# Ranking three hafnia phases by slope and curvature

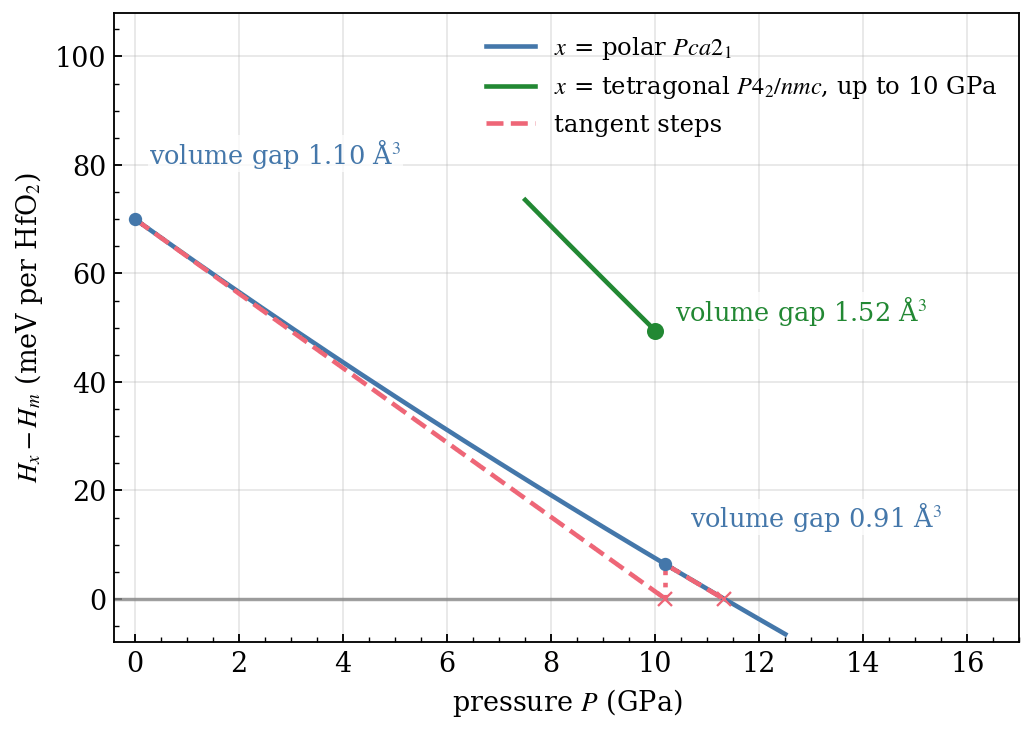

The curves show the static enthalpy of two HfO$_2$ phases relative to the monoclinic phase $m$, under hydrostatic pressure. They come from Murnaghan equations of state with rough, typical parameters, not from a fit to hafnia data.

**Task.** Use the printed volume gaps only in part 3.

1. Order the monoclinic, polar and tetragonal phases by volume at 10 GPa.
2. Decide which is softer, the monoclinic or the polar phase.
3. The green curve stops at 10 GPa. Predict where it would reach zero, and say on which side a single tangent step errs.

**Line of reasoning**

*Order.* For each phase $dH/dP=V$, so a curve of $H_x-H_m$ has the slope $-(V_m-V_x)$. Both curves fall, so the monoclinic phase is the most voluminous. Comparing their steepness near 10 GPa settles the other two places: the tetragonal phase is the densest, and the polar phase lies between. The heights of the curves play no part in this.

*Softness.* The blue curve pulls away above its first tangent, so its volume gap is closing. That alone would not prove a difference in stiffness. Two phases with the same bulk modulus and pressure derivative shrink by the same factor, and their gap shrinks with them, here by about 5% over 10 GPa. The slopes at the two blue dots differ by much more, about 17%. The monoclinic phase is therefore the softer one.

*Prediction.* Following a tangent to zero gives the step

$$\Delta P=\frac{H_x-H_m}{V_m-V_x},$$

where 1 meV/Å$^3$ is 0.1602 GPa. From zero pressure, this is the crossing of two incompressible phases. On the blue curve it lands about 1 GPa too low, and a second step from the new dot repairs nearly all of that.

Now take the height of the green dot and the gap printed beside it. The step is about 5.2 GPa, which puts the crossing near 15.2 GPa. If the green curve also bends upwards, as the blue one does, this is too low.

The size of the miss can be estimated too. For a gap $g$ closing at a rate $c$, it is roughly $c\,\Delta P^2/(2g)$. Borrowing the rate from the blue curve,

$$c\approx\frac{1.10-0.91}{10.2}\approx0.019\ \text{Å}^3/\text{GPa},$$

gives a miss of about 0.2 GPa and a crossing near 15.4 GPa. The full equations of state give the same value to this precision. The miss grows as the square of the step, which is why one step from 10 GPa does so much better here than the blue curve's first step from zero.

This crossing marks equality with the monoclinic phase only. In the same model, the $Pbca$ and $Pnma$ phases both have lower enthalpy at that pressure.